## The model and the claim

**Lecturer:** Two BBO crystals stand in series and share one pump. Each converts pump photons at 400 nm into photon pairs at 800 nm. We keep one signal mode and one idler mode, distinguished by their directions. Their annihilation operators obey $[a,a^\dagger]=[b,b^\dagger]=1$, and operators of different modes commute. The pump is an undepleted classical wave, phase matching is perfect, and no light is lost. In the interaction picture, a crystal with pump phase $\theta$ has the Hamiltonian

$$H=i\hbar\kappa\left(e^{i\theta}a^\dagger b^\dagger-e^{-i\theta}ab\right),$$

where $\kappa>0$ is proportional to the pump amplitude. After an interaction time $\tau$ it has applied

$$S(r,\theta)=\exp\left[r\left(e^{i\theta}a^\dagger b^\dagger-e^{-i\theta}ab\right)\right],\qquad r=\kappa\tau .$$

The crystals are balanced, meaning that they have the same $r$. The input is the vacuum $|0,0\rangle$, and the output photons are counted by ideal detectors.

**Student:** Three waves travel between the crystals, so there are three phases. Which one do you claim to measure?

**Lecturer:** One combination of them. Give the first crystal $\theta=0$. On the way to the second, signal and idler acquire phases through $P=\exp[i(\phi_a a^\dagger a+\phi_b b^\dagger b)]$. Write the pump phase at the second crystal as $\pi+\phi_p$. The whole device and the phase of interest are

$$U=S(r,\pi+\phi_p)\,P\,S(r,0),\qquad \phi=\phi_a+\phi_b-\phi_p .$$

**Student:** You slipped in a $\pi$. Without it, and with no phase shifts, the two crystals would act as one crystal with gain parameter $2r$.

**Lecturer:** The $\pi$ fixes the origin of $\phi$. Since $S(r,\pi)=S(r,0)^{-1}$, the second crystal undoes the first when all three phases vanish. With your origin, $\sin^2(\phi/2)$ becomes $\cos^2(\phi/2)$ in the fringe formula. Let $N$ be the mean number of signal plus idler photons between the crystals, and $N_{\rm out}$ the same quantity at the output. The claims are

$$N=2\sinh^2 r,\qquad N_{\rm out}=2\sinh^2(2r)\sin^2\frac{\phi}{2},\tag{1}$$

and, as the dark fringe $\phi=0$ is approached,

$$\Delta\phi\to\frac{1}{\sinh 2r}=\frac{1}{\sqrt{N(N+2)}}.\tag{2}$$

**Student:** The detectors deliver counts. What does $\Delta\phi$ mean?

**Lecturer:** Choose an operating point $\phi_0$ with $0<\phi_0<\pi$. An estimator is a function of the counts. Call it locally unbiased if its mean, as a function of $\phi$, has the value $\phi_0$ and unit slope at $\phi_0$. Then $\Delta\phi$ is its standard deviation at $\phi_0$ for one pulse. I will abbreviate $G=\sinh 2r$, and a prime will denote a derivative with respect to $\phi$.

## First route: mode operators and error propagation

**Lecturer:** In the Heisenberg picture the state stays the vacuum and the operators evolve. Let $\rho$ be $\kappa$ times the elapsed time, so that it runs from $0$ to $r$ in each crystal. The commutators with $H$ give

$$\frac{da}{d\rho}=e^{i\theta}b^\dagger,\qquad \frac{db^\dagger}{d\rho}=e^{-i\theta}a .$$

With $c=\cosh r$ and $s=\sinh r$, the solution is the Bogoliubov transformation

$$a\to c\,a+e^{i\theta}s\,b^\dagger,\qquad b\to c\,b+e^{i\theta}s\,a^\dagger .$$

After the first crystal, $a_1=ca+sb^\dagger$ and $b_1=cb+sa^\dagger$. Each mode holds $s^2$ photons on average, so $N=2s^2$.

The phase shifts multiply $a_1$ by $e^{i\phi_a}$ and $b_1^\dagger$ by $e^{-i\phi_b}$. The second crystal has $e^{i\theta}=-e^{i\phi_p}$, and therefore

$$a_{\rm out}=c\,e^{i\phi_a}a_1-s\,e^{i(\phi_p-\phi_b)}b_1^\dagger=e^{i\phi_a}\left(c\,a_1-s\,e^{-i\phi}b_1^\dagger\right).$$

**Student:** Two interfering amplitudes should depend on the difference of their phases. Why do $\phi_a$ and $\phi_b$ add?

**Lecturer:** The signal is mixed with the adjoint of the idler operator, whose phase is $-\phi_b$. The difference between $\phi_a$ and $\phi_p-\phi_b$ is our $\phi$. Now insert $a_1$ and $b_1^\dagger$, and treat the idler in the same way:

$$a_{\rm out}=e^{i\phi_a}(\mu a+\nu b^\dagger),\qquad b_{\rm out}=e^{i\phi_b}(\mu b+\nu a^\dagger),$$

$$\mu=c^2-s^2e^{-i\phi},\qquad \nu=cs\left(1-e^{-i\phi}\right).$$

Using $|1-e^{-i\phi}|^2=4\sin^2(\phi/2)$, $2cs=G$ and $c^2-s^2=1$, we find

$$|\nu|^2=G^2\sin^2\frac{\phi}{2},\qquad |\mu|^2=c^4+s^4-2c^2s^2\cos\phi=1+|\nu|^2 .$$

The second relation confirms that the output operators keep their commutators.

**Student:** That gives the mean count. The noise needs products of four operators.

**Lecturer:** Both follow from one vector. Apply the total count $M=a_{\rm out}^\dagger a_{\rm out}+b_{\rm out}^\dagger b_{\rm out}$ to the vacuum. The signal term gives

$$(\mu^*a^\dagger+\nu^*b)\,\nu\,b^\dagger|0,0\rangle=|\nu|^2|0,0\rangle+\mu^*\nu\,|1,1\rangle ,$$

and the idler term gives the same. Hence

$$M|0,0\rangle=2|\nu|^2|0,0\rangle+2\mu^*\nu\,|1,1\rangle .$$

The coefficient of the vacuum is the mean, $N_{\rm out}=2|\nu|^2$, which completes (1). The squared norm of the vector is $\langle M^2\rangle$, so the variance is the squared norm of the second term:

$$(\Delta M)^2=4|\mu|^2|\nu|^2=N_{\rm out}(N_{\rm out}+2).\tag{3}$$

Take as estimator $\phi_0+(M-N_{\rm out})/N_{\rm out}'$, with $N_{\rm out}$ and its slope evaluated at $\phi_0$. It is locally unbiased by construction, and its standard deviation is $\Delta M/|N_{\rm out}'|$. The slope is $N_{\rm out}'=2G^2\sin(\phi/2)\cos(\phi/2)$. Dropping the subscript on the operating point, we get

$$(\Delta\phi)^2=\frac{1+G^2\sin^2(\phi/2)}{G^2\cos^2(\phi/2)}=\frac{1+(1+G^2)\tan^2(\phi/2)}{G^2}.\tag{4}$$

This increases with $\phi$ on $0<\phi<\pi$, and its limit at the dark fringe is $1/G^2$. Since $N(N+2)=2s^2\cdot 2c^2=G^2$, we have (2).

**Student:** I object. At $\phi=0$ the noise is zero and so is the slope. You have divided zero by zero.

**Lecturer:** That is why (2) is stated as a limit. To leading order in $\phi>0$, the noise is $\Delta M=G\phi$ and the slope is $G^2\phi$, so their ratio tends to $1/G$. The fringe is even in $\phi$, and the sign of the phase has to be known beforehand.

**Student:** Close to the fringe, though, the mean count is nearly zero. I cannot invert a parabola by its tangent when the count fluctuates by more than its mean.

**Lecturer:** Then repeat the measurement. Averaging $m$ independent pulses divides $\Delta\phi$ by $\sqrt m$. By (3), the averaged count has the relative spread

$$\sqrt{\frac{N_{\rm out}+2}{m\,N_{\rm out}}}.$$

At fixed $\phi>0$ this vanishes as $m\to\infty$, and inverting the full fringe reduces to using its tangent. At fixed $m$ it diverges as $\phi\to0$. For an inversion of the full fringe, the limits therefore have an order: many pulses first, the dark fringe second.

## Second route: pair amplitudes and Fisher information

**Student:** You chose the total count and used two of its moments. A cleverer treatment of the counts might do better. And I would like a derivation that does not rest on the Bogoliubov transformation.

**Lecturer:** Then we solve the Schrödinger equation and find the whole distribution. The Hamiltonian creates and destroys photons in pairs, so a state that starts as the vacuum stays of the form $\sum_n\psi_n|n,n\rangle$. The matrix elements are

$$a^\dagger b^\dagger|n,n\rangle=(n+1)|n+1,n+1\rangle,\qquad ab\,|n,n\rangle=n\,|n-1,n-1\rangle .$$

Inside a crystal the amplitudes obey

$$\frac{d\psi_n}{d\rho}=e^{i\theta}\,n\,\psi_{n-1}-e^{-i\theta}(n+1)\,\psi_{n+1}.$$

Try a geometric sequence, $\psi_n=A\,w^n$. Matching the terms proportional to $n$, and then the remaining terms, gives

$$\frac{dw}{d\rho}=e^{i\theta}-e^{-i\theta}w^2,\qquad \frac{dA}{d\rho}=-e^{-i\theta}wA .\tag{5}$$

**Student:** That is a guess. Why should the state be geometric?

**Lecturer:** The vacuum is geometric, with $w=0$ and $A=1$. Equations (5) make the trial sequence satisfy the Schrödinger equation for every $n$, and unitary evolution from a given state is unique. Normalisation fixes $|A|^2=1-|w|^2$, so it is enough to follow $w$.

In the first crystal, $dw/d\rho=1-w^2$ gives $w=\tanh\rho$. With $t=\tanh r$, the state between the crystals is

$$|\Psi\rangle=\frac{1}{\cosh r}\sum_{n=0}^\infty t^n|n,n\rangle .\tag{6}$$

A geometric distribution $(1-q)q^n$ has mean $q/(1-q)$ and variance $q/(1-q)^2$. Here $q=t^2$, so the mean number of pairs is $\sinh^2r$, and $N=2\sinh^2 r$.

The phase shifts multiply $\psi_n$ by $e^{in(\phi_a+\phi_b)}$, which keeps the sequence geometric and turns $w$ into $t\,e^{i(\phi_a+\phi_b)}$. In the second crystal put $w=e^{i\phi_p}u$. Then (5) becomes

$$\frac{du}{d\rho}=u^2-1,\qquad u(0)=t\,e^{i\phi}.$$

The three phases have again merged into $\phi$. The solution, as differentiation confirms, is

$$u(\rho)=\frac{u(0)-\tanh\rho}{1-u(0)\tanh\rho},\qquad\text{so}\qquad u(r)=\frac{t\,(e^{i\phi}-1)}{1-t^2e^{i\phi}} .$$

The output distribution is geometric with ratio

$$q=|u(r)|^2=\frac{4t^2\sin^2(\phi/2)}{(1-t^2)^2+4t^2\sin^2(\phi/2)} .$$

Because $2t/(1-t^2)=\sinh 2r=G$, this is $q=x/(1+x)$ with $x=G^2\sin^2(\phi/2)$. The probability of counting $n$ pairs is

$$p_n=\frac{x^n}{(1+x)^{n+1}}.\tag{7}$$

Its mean is $x$ and its variance is $x(1+x)$. Each pair holds two photons, so $N_{\rm out}=2x$, which is (1).

**Student:** And how do you get a sensitivity without choosing an estimator?

**Lecturer:** By the Cramér–Rao theorem. For probabilities that are positive and smooth in $\phi$, every locally unbiased estimator has $(\Delta\phi)^2\ge 1/F$, where the Fisher information is

$$F=\sum_n p_n\left[(\ln p_n)'\right]^2 .$$

The conditions hold for $0<\phi<\pi$. From (7),

$$(\ln p_n)'=x'\left(\frac{n}{x}-\frac{n+1}{1+x}\right)=\frac{x'\,(n-x)}{x(1+x)} .$$

Squaring and averaging brings in the variance $x(1+x)$. With $x'=G^2\sin(\phi/2)\cos(\phi/2)$,

$$F=\frac{x'^2}{x(1+x)}=\frac{G^2\cos^2(\phi/2)}{1+G^2\sin^2(\phi/2)} .\tag{8}$$

The bound is attained when the estimator's deviation from $\phi_0$ is proportional to $(\ln p_n)'$, which here means linear in $n$. The best sensitivity is thus $1/\sqrt F$. As $\phi\to0$, $F\to G^2=N(N+2)$, and we have (2) again. Moreover, (8) is the reciprocal of (4) throughout the interval, so no locally unbiased treatment of the counts improves on the total count.

**Student:** Does the full distribution rescue the point $\phi=0$ itself?

**Lecturer:** No. Every $p_n$ is even in $\phi$, so the mean of any estimator is even too and cannot have unit slope there.

**Student:** Then I could remove the second crystal and measure something else.

**Lecturer:** At fixed $\phi_p$, the phase enters the pure state (6) as $e^{i\phi\hat n}$, where $\hat n$ is the number of pairs. For such a family, the quantum Cramér–Rao theorem bounds the Fisher information of every measurement by four times the variance of $\hat n$. In the state (6),

$$4(\Delta n)^2=\frac{4t^2}{(1-t^2)^2}=G^2 .$$

The second crystal followed by counting reaches this bound in the limit $\phi\to0$.

**Student:** But $1/\sqrt{N(N+2)}$ is smaller than $1/N$. Doesn't that break the Heisenberg limit?

**Lecturer:** A bound of that kind follows from a cap on the number. If $n$ lies between $0$ and $n_{\max}$, its variance is at most $n_{\max}^2/4$, and $\Delta\phi\ge1/n_{\max}$. The state (6) has no such cap, and $N$ is a mean. The bound that applies is the one set by the variance, and it is respected.

## Numbers for the two crystals

**Student:** What does this give at high gain, and how close to the fringe must I stay?

**Lecturer:** Take an assumed gain parameter $r$ of 3 for each crystal, so that the numbers belong to the two-mode model. Then $N$ is 200.7 photons, $G$ is 201.7, and the limiting $\Delta\phi$ is 0.00496 rad per pulse. Define the shot-noise benchmark as $1/\sqrt N$, here 0.0706 rad. The limit (2) lies below it by the factor $\sqrt{N+2}$, which is 14.2.

If signal and idler, each of wavelength $\lambda$, both cross an extra vacuum path $\ell$ that the pump avoids, then $\phi$ changes by $4\pi\ell/\lambda$. At 800 nm the limiting uncertainty in $\ell$ is 0.316 nm per pulse.

Away from the fringe, (1) and (4) give:

| $\phi$ (rad) | $N_{\rm out}$ | $\Delta\phi$ (rad) |
|---|---|---|
| 0.002 | 0.0814 | 0.00506 |
| 0.01 | 2.03 | 0.00704 |
| 0.05 | 50.8 | 0.0255 |
| 0.2 | 811 | 0.100 |

**Student:** The last row is worse than the benchmark.

**Lecturer:** It is. Since $1+G^2=(N+1)^2$, equation (4) reads

$$(\Delta\phi)^2=\frac{1+(N+1)^2\tan^2(\phi/2)}{N(N+2)} .$$

The variance is twice its limiting value at $\tan(\phi/2)=1/(N+1)$, which is a phase of 0.00991 rad. It reaches $1/N$ at $\tan^2(\phi/2)=1/(N+1)$, a phase of 0.141 rad. Raising the gain improves the limit and narrows both windows.

The plot below shows $\Delta\phi$ from (4) against the operating phase for $r$ of 2, 3 and 4, each curve divided by its own benchmark $1/\sqrt N$. Toward the dark fringe the curves level off at $1/\sqrt{N+2}$, and the higher the gain, the lower this plateau lies and the sooner the curve leaves it and crosses the benchmark. The vertical lines mark the two phases just found for $r$ of 3.

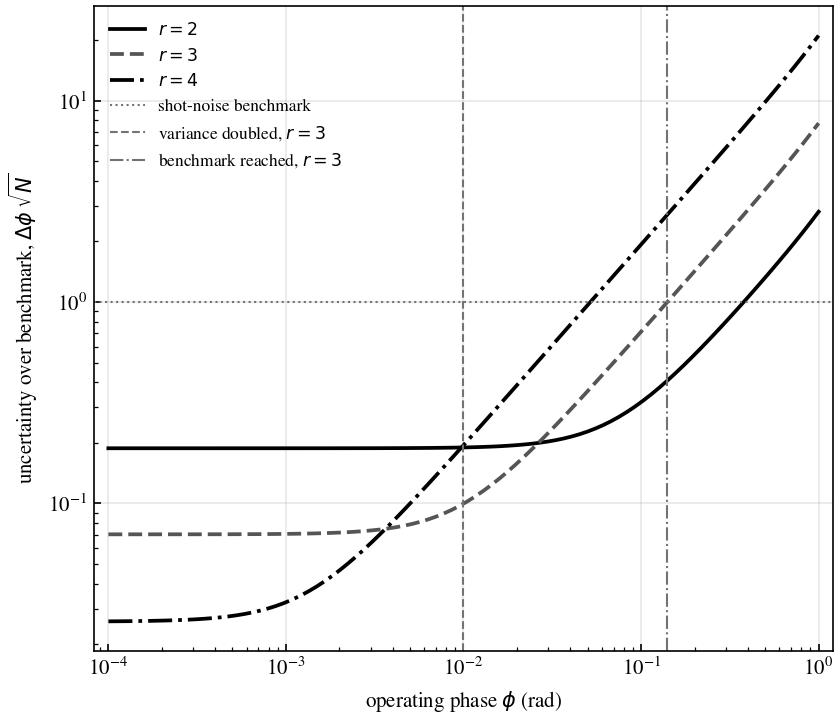

## What each route assumes

**Student:** Both routes start from the same $U$. Their agreement cannot test that.

**Lecturer:** Correct: it tests the two calculations. The shared premises are two modes, a classical undepleted pump with a definite phase, perfect phase matching, equal gains, vacuum input, no loss and ideal counting. The pump serves as the phase reference, and its photons are not included in $N$. Neither route expands in $r$, so within this model the result holds at any $r>0$.

The first route uses the linearity of the operator equations and the vacuum moments of the input. It needs the mean and variance of one observable and makes no assumption about the shape of its distribution. It yields the performance of one estimator, and by itself proves no optimality.

The second route uses a pure state with equal signal and idler numbers and geometric amplitudes. It also needs the positivity and smoothness of the $p_n$, and, for the comparison with other measurements, a phase that enters unitarily. In return it yields lower bounds for all locally unbiased estimators. A photon lost between the crystals would make the two numbers unequal and take the state outside the form it uses.

**Student:** Then show me that the shared premises matter. Suppose my detectors miss photons.

**Lecturer:** Let each output photon be registered independently with probability $\eta$, with no dark counts. The mean becomes $\eta N_{\rm out}$. By the law of total variance, the variance of the total count becomes $\eta^2(\Delta M)^2+\eta(1-\eta)N_{\rm out}$. Error propagation then adds $(1-\eta)/[2\eta G^2\cos^2(\phi/2)]$ to (4), and at the dark fringe

$$\Delta\phi\to\frac{1}{G}\sqrt{\frac{1+\eta}{2\eta}} .$$

For an assumed $\eta$ of 0.8 the extra factor is 1.06. It is independent of the gain, so the dependence on $N$ survives.

**Student:** And if the gains differ?

**Lecturer:** Repeat the first route with gain parameters $r_1$ and $r_2$. The coefficient of $b^\dagger$ becomes $\nu=\cosh r_2\sinh r_1-\sinh r_2\cosh r_1\,e^{-i\phi}$, so that

$$N_{\rm out}=2\sinh^2(r_1-r_2)+2\sinh 2r_1\,\sinh 2r_2\,\sin^2\frac{\phi}{2}.$$

The relation $|\mu|^2=1+|\nu|^2$ still holds, and with it (3). For $r_1\ne r_2$ the noise now stays finite as $\phi\to0$ while the slope vanishes, so $\Delta\phi$ diverges there. The finite limit (2) requires the balance, which makes the noise and the slope vanish together.